\section{Base storage caused by a collector heterojunction barrier}

A conduction-band barrier at the collector edge of a bipolar transistor raises the electron density that the base must hold to pass a given collector current. For a uniform base of width $W_B$ and electron diffusion coefficient $D_n$, with a barrier of height $\varphi$ and a barrier-free exit velocity $v_0$, the stored electron charge per unit of collector current is
\begin{equation}
\tau_B=\frac{Q_B}{J_C}=\frac{W_B^2}{2D_n}+\frac{W_B}{v_0}\,e^{\varphi/k_BT}.
\label{eq:result}
\end{equation}
The first term is the time set by diffusion across the base. The second is the time set by escape over the barrier. The derivation finds the density at the barrier, then the density profile in the base, then the charge. A small-signal calculation afterwards shows that the same $\tau_B$ is the delay of the base at low frequency.

\subsection{Conventions and premises}

The coordinate $x$ runs from the emitter edge of the neutral base, $x=0$, to its collector edge, $x=W_B$. Electrons move towards positive $x$ with particle flux $F$ per unit area. Both $J_C=qF$ and $Q_B$ are magnitudes per unit area, with $q>0$, and $Q_B$ counts the electrons between $x=0$ and $x=W_B$. The abbreviation $u=\varphi/k_BT$ is used throughout, with $\varphi\ge 0$.

The premises are these.
\begin{enumerate}
\item Transport is one-dimensional, and electrons do not recombine in the base.
\item Acceptor density $N_A$, alloy composition and $D_n$ are uniform in the base. The electron density $n$ is small compared with $N_A$.
\item Electrons are nondegenerate and obey the drift-diffusion law with the Einstein relation, in the base and through the rise of the barrier. The effective density of states is the same on both sides of the rise. Holes in the base are treated as nondegenerate too.
\item The barrier rises monotonically over a thickness $d$, and the limit $d\to0$ is taken.
\item Electrons at the top of the barrier leave with mean velocity $v_0$, so that $F=v_0 n_{\mathrm{top}}$. No electrons return from the collector, and $v_0$ does not depend on $\varphi$.
\end{enumerate}
For $\varphi=0$ and $d\to0$, the top of the barrier coincides with the base edge. This is why $v_0$ is called the barrier-free exit velocity.

\subsection{Step 1: why the base is treated as field-free}

Uniform doping and composition leave one source of field in the neutral base: the holes that neutralise the injected electrons. Their density is $p=N_A+n$. For holes treated as nondegenerate, setting the hole current to zero balances hole drift against hole diffusion, which gives the field
\begin{equation}
\mathcal E=\frac{k_BT}{q}\,\frac{1}{p}\frac{dp}{dx}
=\frac{k_BT}{q}\,\frac{1}{N_A+n}\frac{dn}{dx}.
\end{equation}
The electron flux is the sum of diffusion and drift. With the Einstein relation $\mu_n=qD_n/k_BT$,
\begin{equation}
F=-D_n\frac{dn}{dx}-\mu_n n\mathcal E
=-D_n\frac{dn}{dx}\left(1+\frac{n}{N_A+n}\right).
\label{eq:field}
\end{equation}
The drift correction in the bracket is at most $n(0)/N_A$, because $n$ is largest at the emitter edge. Premise 2 makes this ratio small, and the flux in the base reduces to
\begin{equation}
F=-D_n\frac{dn}{dx}.
\label{eq:fick}
\end{equation}

\subsection{Step 2: the density at the foot of the barrier}

Let $y$ measure position inside the rise, from $y=0$ at the base edge to $y=d$ at the top. The electron potential energy $U(y)$ climbs from $0$ to $\varphi$. The drift-diffusion law reads
\begin{equation}
F=-D_n\left(\frac{dn}{dy}+\frac{n}{k_BT}\frac{dU}{dy}\right)
=-D_n\,e^{-U/k_BT}\frac{d}{dy}\left(n\,e^{U/k_BT}\right).
\end{equation}
The second form follows from the product rule. In steady state, without recombination, $F$ is the same at every $y$. Multiplying by $e^{U/k_BT}/D_n$ and integrating from $0$ to $d$ gives
\begin{equation}
n(W_B)=n_{\mathrm{top}}\,e^{u}+\frac{F}{D_n}\int_0^d e^{U(y)/k_BT}\,dy .
\end{equation}
Premise 5 supplies $n_{\mathrm{top}}=F/v_0$, hence
\begin{equation}
n(W_B)=\frac{F}{v_0}e^{u}+\frac{F}{D_n}\int_0^d e^{U(y)/k_BT}\,dy .
\label{eq:ramp}
\end{equation}
Since $0\le U\le\varphi$, the integral lies between $d$ and $d\,e^{u}$. It vanishes as $d\to0$, whatever the shape of the monotonic rise. The density at the collector edge of the base is therefore
\begin{equation}
n(W_B)=\frac{F}{v_0}\,e^{u}=\frac{J_C}{qv_0}\,e^{\varphi/k_BT}.
\label{eq:edge}
\end{equation}

The same bound shows what ``thin'' means. The second term of \eqref{eq:ramp} is at most $v_0d/D_n$ times the first, so $v_0d\ll D_n$ is sufficient for \eqref{eq:edge} to hold closely. For a linear rise, $U=\varphi y/d$, the integral can be done in closed form:
\begin{equation}
\int_0^d e^{uy/d}\,dy=d\,\frac{e^u-1}{u}.
\end{equation}

The electrons inside the rise add no charge in the limit. There both $F$ and $dU/dy$ are nonnegative, so $n$ falls with $y$, and the number of electrons per unit area in the rise is at most $n(W_B)\,d$. This product goes to zero with $d$.

Equation \eqref{eq:edge} can also be read as an effective exit velocity at the base edge,
\begin{equation}
F=v_x\,n(W_B),\qquad v_x=v_0\,e^{-\varphi/k_BT}.
\label{eq:vx}
\end{equation}
The barrier reduces the exit velocity by its Boltzmann factor. To carry the same flux, the edge density must grow by the inverse factor.

\subsection{Step 3: the density profile in the base}

Without recombination, $F$ is also independent of $x$ in the base. Equation \eqref{eq:fick} then makes $n$ a straight line with slope $-F/D_n$. Integrating from $x$ to $W_B$ and using \eqref{eq:edge} gives
\begin{equation}
n(x)=\frac{J_C}{q}\left[\frac{W_B-x}{D_n}+\frac{e^{\varphi/k_BT}}{v_0}\right].
\label{eq:profile}
\end{equation}
The profile is a triangle standing on a rectangular pedestal. The triangle supplies the gradient that drives the diffusion current. The pedestal supplies the density that drives escape over the barrier. At fixed $J_C$, the barrier changes the pedestal and leaves the triangle as it was.

\subsection{Step 4: the stored charge}

Integrating \eqref{eq:profile} over the base,
\begin{equation}
Q_B=q\int_0^{W_B}n(x)\,dx
=J_C\left[\frac{1}{D_n}\int_0^{W_B}(W_B-x)\,dx
+\frac{e^{\varphi/k_BT}}{v_0}\int_0^{W_B}dx\right].
\end{equation}
The first integral is $W_B^2/2$, the area of the triangle, and the second is $W_B$, the length of the pedestal. Division by $J_C$ gives \eqref{eq:result}.

The two terms are equal at the barrier height
\begin{equation}
\varphi_{\mathrm{eq}}=k_BT\,\ln\frac{v_0W_B}{2D_n}.
\label{eq:phieq}
\end{equation}
Above this height, the exit term is the larger one. If $v_0W_B<2D_n$, the logarithm is negative, and the exit term is the larger one even without a barrier.

The terms also scale differently with base width. Halving $W_B$ divides the diffusion term by four and the exit term by two, so thinning the base increases the share of the exit term in $\tau_B$.

\subsection{The same time as a small-signal delay}

Let the flux injected at $x=0$ carry a small modulation at angular frequency $\omega$, written as the real part of an amplitude times $e^{i\omega t}$. The barrier height is held fixed. Continuity and \eqref{eq:fick} give, for the density amplitude $\tilde n$,
\begin{equation}
D_n\frac{d^2\tilde n}{dx^2}=i\omega\,\tilde n,
\qquad k^2=\frac{i\omega}{D_n}.
\end{equation}
In the limit $d\to0$ the barrier stores no electrons, so the exit condition \eqref{eq:vx} holds for the amplitudes too: $\tilde F(W_B)=v_x\tilde n(W_B)$. The solution that satisfies it is
\begin{equation}
\tilde n(x)=\tilde n(W_B)\left[\cosh k(W_B-x)+\frac{v_x}{D_nk}\sinh k(W_B-x)\right].
\end{equation}
Evaluating $-D_n\,d\tilde n/dx$ at $x=0$ and dividing by $\tilde F(W_B)$ yields
\begin{equation}
\frac{\tilde F(0)}{\tilde F(W_B)}=\cosh kW_B+\frac{D_nk}{v_x}\sinh kW_B .
\label{eq:ac}
\end{equation}
For small $k$, $\cosh kW_B=1+k^2W_B^2/2+\dots$ and $k\sinh kW_B=k^2W_B+\dots$. Inserting $k^2=i\omega/D_n$,
\begin{equation}
\frac{\tilde F(0)}{\tilde F(W_B)}
=1+i\omega\left(\frac{W_B^2}{2D_n}+\frac{W_B}{v_x}\right)+O(\omega^2)
=1+i\omega\tau_B+O(\omega^2).
\end{equation}
To first order in $\omega$, the flux leaving the base lags the injected flux by the phase $\omega\tau_B$. The stored-charge time is thus the low-frequency delay of the base.

This connects the barrier to the transit frequency. Suppose that $f_T=1/(2\pi\tau_{EC})$, where $\tau_{EC}$ is the sum of $\tau_B$ and further nonnegative delays. Then
\begin{equation}
f_T\le\frac{1}{2\pi\tau_B}.
\label{eq:ft}
\end{equation}

\subsection{Two comparisons to keep apart}

\paragraph{Fixed current or fixed emitter-edge density.}
Equation \eqref{eq:result} is a ratio, and it holds in either comparison, but $Q_B$ and $J_C$ change differently. At fixed $J_C$ the whole increase of $\tau_B$ comes from added charge. If instead the base-emitter voltage fixes $n(0)$, setting $x=0$ in \eqref{eq:profile} gives
\begin{equation}
J_C=\frac{q\,n(0)}{W_B/D_n+e^{\varphi/k_BT}/v_0}.
\label{eq:fixedn}
\end{equation}
The barrier then lowers the current. The straight-line profile has the charge
\begin{equation}
Q_B=\frac{qW_B}{2}\,\bigl[n(0)+n(W_B)\bigr],
\end{equation}
which rises towards $q\,n(0)W_B$ as the barrier grows, because $n(W_B)$ approaches $n(0)$. More charge and less current both lengthen $\tau_B$.

\paragraph{Fixed barrier or current-dependent barrier.}
With $\varphi$ fixed, $Q_B$ is proportional to $J_C$, so $dQ_B/dJ_C=Q_B/J_C$. If $\varphi$ depends on $J_C$, and follows it without delay, differentiating $Q_B=J_C\tau_B$ gives
\begin{equation}
\frac{dQ_B}{dJ_C}=\frac{W_B^2}{2D_n}
+\frac{W_B}{v_0}e^{\varphi/k_BT}
\left(1+\frac{J_C}{k_BT}\frac{d\varphi}{dJ_C}\right).
\label{eq:incremental}
\end{equation}
A barrier that grows with current makes the incremental storage time longer than $Q_B/J_C$. In that case \eqref{eq:incremental}, rather than \eqref{eq:result}, gives the added charge per added current.

\subsection{Numerical illustration: Ge ending at the metallurgical junction}

Consider a model SiGe HBT in which the Ge content is uniform across the base and ends at the metallurgical base-collector junction. The collector edge of the neutral base is placed at this junction, where an abrupt conduction barrier of 50 meV stands. The temperature is 300 K and the collector current density is 10⁵ A/cm$^2$. The remaining parameters are assumed: a base width of 30 nm, a diffusion coefficient of 10 cm$^2$/s, a barrier-free exit velocity of 10⁷ cm/s and an acceptor density of 2 × 10¹⁹ cm$^{-3}$. The results belong to this model, with $\varphi$ held fixed and the holes treated as nondegenerate.

The thermal energy is $k_BT=$ 25.9 meV, so $u=$ 1.93 and the Boltzmann factor is $e^{u}=$ 6.92. The contributions to the stored-charge time are as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Without barrier & With barrier\\
\hline
Diffusion term $W_B^2/(2D_n)$ (ps) & 0.450 & 0.450\\
Exit term $(W_B/v_0)e^{u}$ (ps) & 0.300 & 2.08\\
Total $\tau_B$ (ps) & 0.750 & 2.53\\
Bound $1/(2\pi\tau_B)$ (GHz) & 212 & 63.0\\
\hline
\end{tabular}
\end{center}

The barrier lengthens the base storage time by a factor of 3.37, and the bound \eqref{eq:ft} on $f_T$ falls by the same factor. Equation \eqref{eq:phieq} puts equal diffusion and exit terms at $\varphi_{\mathrm{eq}}=$ 10.5 meV. The barrier in this model is higher than that, so the exit term is the larger one.

Step 4 is illustrated by plotting the two terms of $\tau_B$ and their sum against the barrier height, with $T=$ 300 K, $W_B=$ 30 nm, $D_n=$ 10 cm$^2$/s and $v_0=$ 10⁷ cm/s held fixed. The diffusion term stays level, while the exit term rises exponentially, a straight line on the logarithmic scale. The two cross at $\varphi_{\mathrm{eq}}$, and well above this height $\tau_B$ follows the exit term.

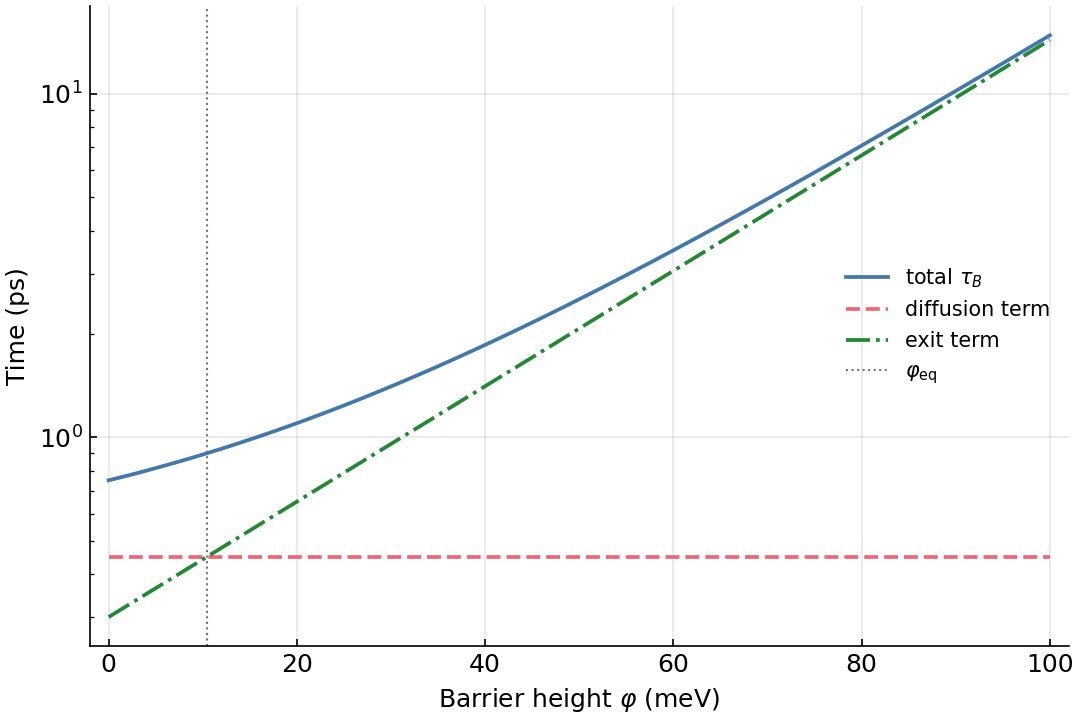

At the stated current density, the stored charge is 2.53 fC/$\mu$m$^2$. The electron density is 4.32 × 10¹⁷ cm$^{-3}$ at the collector edge and 6.19 × 10¹⁷ cm$^{-3}$ at the emitter edge. The ratio $n(0)/N_A$ is 0.031. By \eqref{eq:field}, the field neglected in Step 1 would reduce the diffusion term by at most this fraction, which confirms premise 2 for the model.

If the comparison is made at equal $n(0)$ instead of equal current, \eqref{eq:fixedn} gives a collector current with the barrier that is 0.403 times the current without it. The value of $\tau_B$ is the same in both comparisons: 2.53 ps.